# Molar Kerr constant of a dilute gas of polar symmetric tops

## Conventions and the formula

I work in SI units. A uniform static field $E$ points along the laboratory axis $Z$. Light travels along $Y$ and is polarised along $Z$ (index $n_\parallel$) or along $X$ (index $n_\perp$). The gas has number density $N$ and molar volume $V_m=N_A/N$. I define

$$
{}_mK=\lim_{N\to0}\;\lim_{E\to0}\;\frac{2}{27}\,\frac{V_m\,(n_\parallel-n_\perp)}{E^2}.
$$

Each molecule is a rigid symmetric top with a threefold axis and mirror planes through it. The unit vector $\mathbf u$ lies on this axis, body axis $z$, and points along the permanent dipole, so that $\boldsymbol\mu=\mu\mathbf u$ with $\mu>0$. In the static field the molecule answers the light with the optical polarizability

$$
\Pi_{ij}=\alpha_{ij}+\beta_{ijk}E_k+\tfrac12\gamma_{ijkl}E_kE_l+\dots
$$

The first two indices belong to the light and the later ones to the static field. Repeated indices are summed. The gas is transparent at the light's frequency, and I take $\Pi_{ij}$ real and symmetric in $i,j$. The orientational energy in the static field is

$$
U=-\mu_iE_i-\tfrac12\alpha^0_{ij}E_iE_j+O(E^3),
$$

with the static polarizability $\alpha^0_{ij}$. The anisotropies are $\Delta\alpha=\alpha_{zz}-\alpha_{xx}$ (optical) and $\Delta\alpha^0=\alpha^0_{zz}-\alpha^0_{xx}$ (static). Two scalars collect the hyperpolarizabilities:

$$
\beta=\tfrac{3}{10}\,(3\beta_{izi}-\beta_{iiz}),\qquad
\gamma=\tfrac1{10}\,(3\gamma_{ijij}-\gamma_{iijj}).
$$

With these definitions, what I want to show is

$$
\boxed{{}_mK=\frac{N_A}{81\varepsilon_0}\left\{\gamma+\frac1{kT}\left[\frac23\mu\beta+\frac15\Delta\alpha\,\Delta\alpha^0\right]+\frac{\Delta\alpha\,\mu^2}{5(kT)^2}\right\}}
$$

Here $k$ is the Boltzmann constant. I go through it twice. The first route weights orientations with the Boltzmann factor and reduces everything to one isotropic tensor average. The second never writes an orientational Boltzmann factor: it follows the rotating molecule with its equation of motion and gets the moments of $\mathbf u$ from stationarity.

## Route 1: Boltzmann weights and one isotropic tensor

**From indices to polarizabilities.** At leading order in density the field acting on a molecule is the macroscopic field. The light's polarisation density is then $P_i=N\langle\Pi_{ij}\rangle e_j$, where $e_j$ is the optical field. A half turn about $Z$ leaves the ensemble unchanged and reverses $X$, so $\langle\Pi_{XZ}\rangle=0$, and $X$ and $Z$ are principal polarisations. For them

$$
n_\parallel^2=1+\frac{N\langle\Pi_{ZZ}\rangle}{\varepsilon_0},\qquad
n_\perp^2=1+\frac{N\langle\Pi_{XX}\rangle}{\varepsilon_0}.
$$

Expanding the square roots to first order in $N$ gives

$$
n_\parallel-n_\perp=\frac{N}{2\varepsilon_0}\,D,\qquad D=\langle\Pi_{ZZ}-\Pi_{XX}\rangle .
$$

I put this into the definition and use $V_mN=N_A$:

$$
{}_mK=\frac{N_A}{27\varepsilon_0}\lim_{E\to0}\frac{D}{E^2}.
$$

**Expanding the weight.** Let $\langle\cdot\rangle_0$ be the average over uniformly distributed orientations. Then

$$
D=\frac{\langle(\Pi_{ZZ}-\Pi_{XX})\,e^{-U/kT}\rangle_0}{\langle e^{-U/kT}\rangle_0},
$$

$$
e^{-U/kT}=1+\frac{\mu_ZE}{kT}+E^2\left[\frac{\alpha^0_{ZZ}}{2kT}+\frac{\mu_Z^2}{2(kT)^2}\right]+O(E^3).
$$

At order $E^0$ I have $\langle\alpha_{ZZ}-\alpha_{XX}\rangle_0=0$, because an isotropic second-rank tensor is a multiple of $\delta_{ij}$.

At order $E^1$ the averages of $\beta_{ijk}$ and $\alpha_{ij}\mu_k$ appear. An isotropic third-rank tensor is a multiple of the antisymmetric $\epsilon_{ijk}$, and both of these are symmetric in $i,j$, so both averages vanish.

The denominator is $1+O(E^2)$ since $\langle\mu_Z\rangle_0=0$. Its $E^2$ part multiplies the vanishing zeroth order of the numerator and drops out. What remains at order $E^2$ is

$$
\frac{D}{E^2}\to\langle T_{ZZZZ}-T_{XXZZ}\rangle_0,
$$

$$
T_{ijkl}=\tfrac12\gamma_{ijkl}+\frac{\beta_{ijk}\mu_l}{kT}+\frac{\alpha_{ij}\alpha^0_{kl}}{2kT}+\frac{\alpha_{ij}\mu_k\mu_l}{2(kT)^2}.
$$

All four mechanisms sit in one fourth-rank tensor, so I need one average.

**The average.** An isotropic fourth-rank tensor is a combination of $\delta_{ij}\delta_{kl}$, $\delta_{ik}\delta_{jl}$ and $\delta_{il}\delta_{jk}$. Symmetry in $i,j$ makes the last two coefficients equal:

$$
\langle T_{ijkl}\rangle_0=a\,\delta_{ij}\delta_{kl}+b\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
$$

Full contractions do not depend on orientation, so I can evaluate them in the body frame:

$$
T_{iijj}=9a+6b,\qquad T_{ijij}=3a+12b .
$$

Three times the second minus the first is $30b$. The wanted difference is $(a+2b)-a=2b$, hence

$$
\langle T_{ZZZZ}-T_{XXZZ}\rangle_0=\frac{3T_{ijij}-T_{iijj}}{15}.
$$

**The four pieces.**

1. The $\gamma$ piece gives $\tfrac12(3\gamma_{ijij}-\gamma_{iijj})/15=\gamma/3$.
2. In the $\beta$ piece $\mu_l$ has a $z$ component alone. The contractions are $\mu\beta_{izi}$ and $\mu\beta_{iiz}$, and the piece is $\mu(3\beta_{izi}-\beta_{iiz})/(15kT)=\tfrac29\,\mu\beta/kT$.
3. For the product of polarizabilities I write $\alpha_{ij}=\alpha_\perp\delta_{ij}+\Delta\alpha\,u_iu_j$ and likewise $\alpha^0_{ij}$. Then
$$
\alpha_{ij}\alpha^0_{ij}=3\alpha_\perp\alpha^0_\perp+\alpha_\perp\Delta\alpha^0+\alpha^0_\perp\Delta\alpha+\Delta\alpha\Delta\alpha^0,
$$
$$
\alpha_{ii}\alpha^0_{jj}=(3\alpha_\perp+\Delta\alpha)(3\alpha^0_\perp+\Delta\alpha^0).
$$
Three times the first minus the second leaves $2\Delta\alpha\Delta\alpha^0$. The piece is $\Delta\alpha\Delta\alpha^0/(15kT)$.
4. For the dipole piece the combination is $3\alpha_{zz}\mu^2-\alpha_{ii}\mu^2=2\Delta\alpha\,\mu^2$. The piece is $\Delta\alpha\,\mu^2/[15(kT)^2]$.

The sum is

$$
\lim_{E\to0}\frac{D}{E^2}=\frac\gamma3+\frac{2\mu\beta}{9kT}+\frac{\Delta\alpha\Delta\alpha^0}{15kT}+\frac{\Delta\alpha\,\mu^2}{15(kT)^2}.
$$

Multiplying by $N_A/(27\varepsilon_0)=3N_A/(81\varepsilon_0)$ gives the boxed formula.

## Route 2: stationarity of the rotating top

**The optical phase from a sheet of dipoles.** Now I treat a thin layer of gas, thickness $d\ell$, as a radiating current sheet. For light $e\,e^{-i\omega t}$ polarised along $X$ or $Z$, the surface current is $-i\omega N\,d\ell\,\langle\Pi\rangle e$. A plane sheet with surface current $J$ radiates the field $-\mu_0c_0J/2$ to each side, where $c_0$ is the speed of light. With $q=\omega/c_0$ and $\mu_0c_0^2=1/\varepsilon_0$, the forward field becomes

$$
e\left(1+\frac{iqN\langle\Pi\rangle}{2\varepsilon_0}\,d\ell\right).
$$

A layer of index $n$ in place of vacuum multiplies the field by $e^{iq(n-1)d\ell}$ to first order in $N$. The two faces together transmit the factor $4n/(n+1)^2$, which differs from 1 at second order in $n-1$, and a doubly reflected wave is also of second order. Comparing the terms linear in $d\ell$ gives $n-1=N\langle\Pi\rangle/2\varepsilon_0$ for each polarisation. Therefore

$$
{}_mK=\frac{2}{27}\,\frac{N_A}{2\varepsilon_0}\lim_{E\to0}\frac{\langle\Pi_{ZZ}-\Pi_{XX}\rangle}{E^2}.
$$

**Equation of motion.** Let $I$ be the moment of inertia across the axis, $I_3$ the one along it, and $\omega_3$ the spin about $\mathbf u$. The angular momentum is $\mathbf L=I\,\mathbf u\times\dot{\mathbf u}+I_3\omega_3\mathbf u$. The energy depends on $c=u_Z$ as

$$
U=\text{const}-\mu Ec-\tfrac12\Delta\alpha^0E^2c^2 .
$$

The tangential force on the tip of $\mathbf u$ is $\mathbf G=(\mu E+\Delta\alpha^0E^2c)(\hat{\mathbf Z}-c\,\mathbf u)$, and the torque is $\mathbf u\times\mathbf G$. The component of $\dot{\mathbf L}=\mathbf u\times\mathbf G$ along $\mathbf u$ makes $\omega_3$ constant. Taking the cross product of $\mathbf u$ with the rest, and using $\mathbf u\cdot\ddot{\mathbf u}=-\dot{\mathbf u}^2$, I get

$$
I\ddot{\mathbf u}=\mathbf G+I_3\omega_3\,\mathbf u\times\dot{\mathbf u}-I\dot{\mathbf u}^2\,\mathbf u .
$$

**Stationarity.** The phase-space density of the tops does not change in time, so the mean of any total time derivative of a function with finite mean vanishes. I apply this to $c^{m-1}\dot c$ with $m\ge1$:

$$
0=\left\langle (m-1)\,c^{m-2}\dot c^2+c^{m-1}\ddot c\right\rangle .
$$

The angular velocities follow the Maxwell distribution at every orientation. This has three consequences at fixed $\mathbf u$:

- the mean of $I\dot{\mathbf u}^2$ is $2kT$;
- the mean of $I\dot c^2$ is $kT(1-c^2)$;
- the gyroscopic term averages to zero, because $\omega_3$ and $\dot{\mathbf u}$ are independent with zero mean.

With the abbreviations

$$
x=\frac{\mu E}{kT},\qquad y=\frac{\Delta\alpha^0E^2}{kT},
$$

multiplying by $I/kT$ turns stationarity into a recursion for moments:

$$
(m+1)\langle c^m\rangle=(m-1)\langle c^{m-2}\rangle+\left\langle c^{m-1}(1-c^2)(x+yc)\right\rangle .
$$

For $m=1$ the first term on the right is absent.

**Solving it order by order.** Without field, $m=2$ gives $\langle c^2\rangle=1/3$ and $m=4$ gives $\langle c^4\rangle=1/5$. The odd moments vanish. At first order in $E$:

- $m=1$: $2\langle c\rangle=x(1-\tfrac13)$, so $\langle c\rangle=x/3$;
- $m=3$: $4\langle c^3\rangle=\tfrac23x+x(\tfrac13-\tfrac15)=\tfrac45x$, so $\langle c^3\rangle=x/5$.

At second order, $m=2$ gives

$$
3\langle c^2\rangle-1=x\langle c-c^3\rangle+y\langle c^2-c^4\rangle=\tfrac{2}{15}(x^2+y).
$$

With $P_2=(3c^2-1)/2$ the alignment is

$$
\langle P_2\rangle=\frac{x^2+y}{15}.
$$

**Polarizability along and across the field.** To the order needed, the energy does not depend on the rotation angle about $\mathbf u$ or on the azimuth of $\mathbf u$ about $Z$. I take both angles uniformly distributed. Averaging the tensors over the rotation about $\mathbf u$, with the mirror planes excluding terms that contain $\epsilon_{ijk}$, leaves

$$
\beta_{ijk}\to b_1u_iu_ju_k+b_2\delta_{ij}u_k+b_3(\delta_{ik}u_j+\delta_{jk}u_i),
$$

$$
\begin{aligned}
\gamma_{ijkl}\to{}& g_1u_iu_ju_ku_l+g_2\delta_{ij}u_ku_l+g_3u_iu_j\delta_{kl}\\
&+g_4(\delta_{ik}u_ju_l+\delta_{il}u_ju_k+\delta_{jk}u_iu_l+\delta_{jl}u_iu_k)\\
&+g_5\delta_{ij}\delta_{kl}+g_6(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
\end{aligned}
$$

Averaging over the azimuth replaces $u_X^2$ by $(1-c^2)/2$. The linear polarizability then contributes $\Delta\alpha\langle c^2-u_X^2\rangle=\Delta\alpha\langle P_2\rangle$.

*The $\beta$ part.* The difference $\beta_{ZZZ}-\beta_{XXZ}$ becomes $b_1(3c^3-c)/2+2b_3c$. With the first-order moments its mean is $\tfrac{2}{15}x\,(b_1+5b_3)$. Reading off the components on the body axes, $b_3=\beta_{xzx}$, $b_2=\beta_{xxz}$ and $b_1=\beta_{zzz}-\beta_{xxz}-2\beta_{xzx}$, so

$$
b_1+5b_3=\beta_{zzz}-\beta_{xxz}+3\beta_{xzx}.
$$

The definition of $\beta$ uses $\beta_{izi}=\beta_{zzz}+2\beta_{xzx}$ and $\beta_{iiz}=\beta_{zzz}+2\beta_{xxz}$, which gives $\beta=\tfrac35(b_1+5b_3)$. The contribution to $D$ is $E\cdot\tfrac29x\beta$.

*The $\gamma$ part.* Here the field-free moments suffice:

$$
\langle\gamma_{ZZZZ}-\gamma_{XXZZ}\rangle=\tfrac{2}{15}g_1+\tfrac43g_4+2g_6 .
$$

The $g_3$ term drops out because $\langle P_2\rangle=0$ without field. Contracting the axial form gives

$$
\gamma_{ijij}=g_1+g_2+g_3+8g_4+3g_5+12g_6,
$$

$$
\gamma_{iijj}=g_1+3g_2+3g_3+4g_4+9g_5+6g_6 .
$$

The definition then yields $\gamma=\tfrac15g_1+2g_4+3g_6$, and the mean above equals $\tfrac23\gamma$. With its prefactor $E^2/2$ it contributes $\gamma E^2/3$.

**Sum.** Collecting the parts,

$$
\frac{D}{E^2}\to\frac{\Delta\alpha}{15}\left[\frac{\mu^2}{(kT)^2}+\frac{\Delta\alpha^0}{kT}\right]+\frac{2\mu\beta}{9kT}+\frac{\gamma}{3},
$$

and the factor $N_A/(27\varepsilon_0)$ gives the boxed formula again.

## What each route assumes

**Both routes.** Molecules are independent and rotate classically. The light is too weak to turn them. The acting field is the macroscopic one, and terms beyond $E^2$ and beyond first order in $N$ are dropped. The constants $\mu,\alpha,\alpha^0,\beta,\gamma$ do not depend on temperature.

**Route 1.** It takes the canonical distribution of orientations as given, and the symmetry of $\Pi_{ij}$. Moments of inertia and velocities do not enter. The axial shape enters at the last step, so $D/E^2\to(3T_{ijij}-T_{iijj})/15$ holds for a rigid molecule of any shape.

**Route 2.** It takes Newtonian rotation of a symmetric top, a stationary ensemble, Maxwellian angular velocities at every orientation, and uniform angles about $\mathbf u$ and $Z$. The axial shape enters with the equation of motion, the mirror planes with the averaged hyperpolarizability tensors. The moments of inertia cancel from the recursion.

## Separating the $1/T^2$ term for CH₃F and CH₃Cl

I represent the two gases by model tops of the form CH₃X. Every electric parameter in this table is assumed, and the numbers that follow belong to the models. Hyperpolarizabilities are in atomic units, $e^3a_0^3/E_h^2$ for $\beta$ and $e^4a_0^4/E_h^3$ for $\gamma$.

| Assumed parameter | model CH₃F | model CH₃Cl |
|---|---|---|
| $\mu$ (D) | 1.8 | 1.9 |
| $\Delta\alpha/4\pi\varepsilon_0$ (Å³) | 0.3 | 1.5 |
| $\Delta\alpha^0/4\pi\varepsilon_0$ (Å³) | 0.35 | 1.6 |
| $\beta$ (a.u.) | −40 | 15 |
| $\gamma$ (a.u.) | 2000 | 4000 |

I write ${}_mK=A_0+A_1\tau+A_2\tau^2$ with $\tau=1/T$. The boxed formula gives

$$
A_1=\frac{N_A}{81\varepsilon_0k}\left[\frac23\mu\beta+\frac15\Delta\alpha\Delta\alpha^0\right],\qquad
A_2=\frac{N_A\,\Delta\alpha\,\mu^2}{405\,\varepsilon_0k^2}.
$$

At $T_2=$ 300 K the pieces, in m⁵ V⁻² mol⁻¹, are:

| Piece | model CH₃F | model CH₃Cl |
|---|---|---|
| $A_0$ | 1.05 × 10⁻²⁸ | 2.09 × 10⁻²⁸ |
| $A_1/T_2$ | −9.88 × 10⁻²⁸ | 1.62 × 10⁻²⁷ |
| $A_2/T_2^2$ | 1.18 × 10⁻²⁶ | 6.56 × 10⁻²⁶ |
| ${}_mK$ | 1.09 × 10⁻²⁶ | 6.74 × 10⁻²⁶ |

**Three temperatures.** Values $K_1,K_2,K_3$ at three temperatures fix the quadratic. Its leading coefficient is the second divided difference:

$$
A_2=\frac{K_1}{(\tau_1-\tau_2)(\tau_1-\tau_3)}+\frac{K_2}{(\tau_2-\tau_1)(\tau_2-\tau_3)}+\frac{K_3}{(\tau_3-\tau_1)(\tau_3-\tau_2)} .
$$

Constant and linear parts cancel in this combination. With $\mu$ known, $\Delta\alpha=405\,\varepsilon_0k^2A_2/(N_A\mu^2)$. I feed in model values at 250, 300 and 400 K and get back $\Delta\alpha/4\pi\varepsilon_0=$ 0.300 Å³ for model CH₃F and 1.50 Å³ for model CH₃Cl.

Now let each reading be off by at most $\delta$. The error of $A_2$ is then at most $\delta$ times the sum of the magnitudes of the three weights, and suitable signs of the errors reach this bound. For $\delta$ equal to 1 % of $K_2$, the bound relative to $A_2$ is 37.0 % for model CH₃F and 41.1 % for model CH₃Cl.

**Two temperatures.** If I plot ${}_mK$ against $\tau^2$ and take the slope between the outer temperatures, I get

$$
\frac{K_1-K_3}{\tau_1^2-\tau_3^2}=A_2+\frac{A_1}{\tau_1+\tau_3}.
$$

The second term is a bias from the $1/T$ part. Relative to $A_2$ it is −4.30 % for model CH₃F and 1.26 % for model CH₃Cl. The signs differ because $\frac23\mu\beta$ outweighs the positive $\frac15\Delta\alpha\Delta\alpha^0$ with a negative sign in the first model, whereas both terms are positive in the second. Reading errors add at most $2\delta/(\tau_1^2-\tau_3^2)$, which is 2.11 % and 2.34 % of $A_2$.

The largest error relative to $A_2$ is plotted against the highest temperature $T_3$, with $T_1=$ 250 K, $T_2=$ 300 K and $\delta$ equal to 1 % of $K_2$ held fixed; for two temperatures it is the magnitude of the bias plus the bound on the reading error. Raising $T_3$ lowers the three-point bound steeply, while the two-point error changes far less and stays below it over the whole range shown.

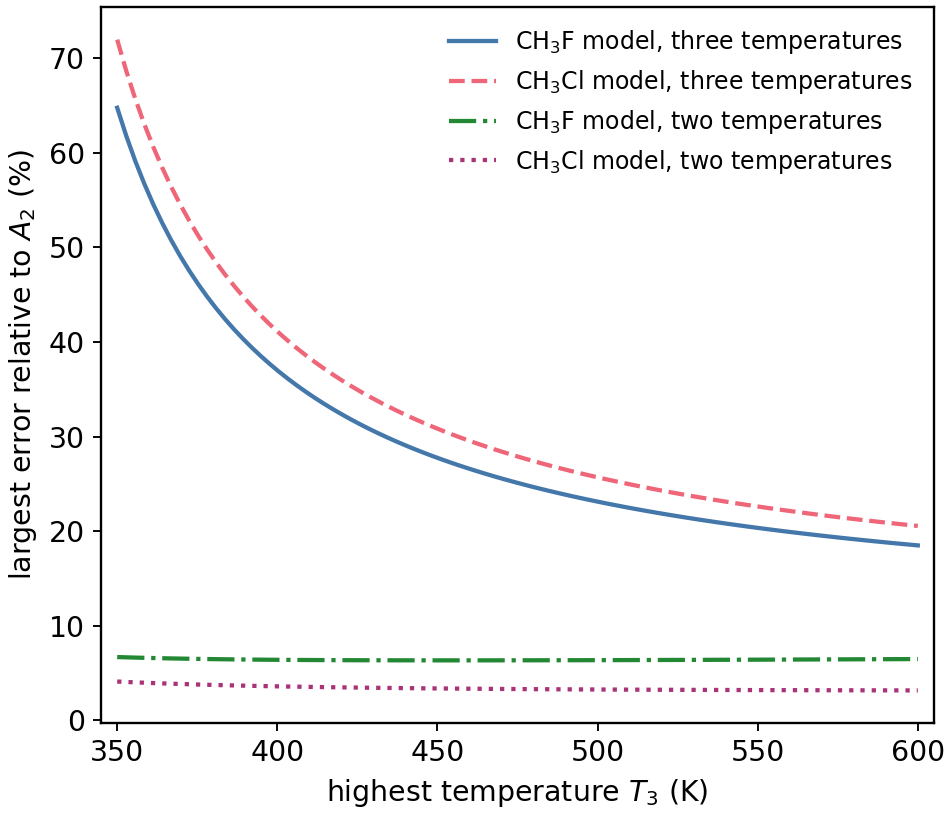

In both models bias and reading error of the two-point slope together stay below the three-point bound. If $\beta$ and $\Delta\alpha^0$ are known independently, the bias can be removed as well. Since $A_1$ itself contains $\Delta\alpha$, I solve the slope equation for it. With $S$ the measured slope,

$$
\Delta\alpha=\frac{\dfrac{81\varepsilon_0k^2S}{N_A}-\dfrac{2k\mu\beta}{3(\tau_1+\tau_3)}}{\dfrac{\mu^2}{5}+\dfrac{k\,\Delta\alpha^0}{5(\tau_1+\tau_3)}} .
$$

This returns 0.300 Å³ and 1.50 Å³ for $\Delta\alpha/4\pi\varepsilon_0$ from the model values at the two outer temperatures.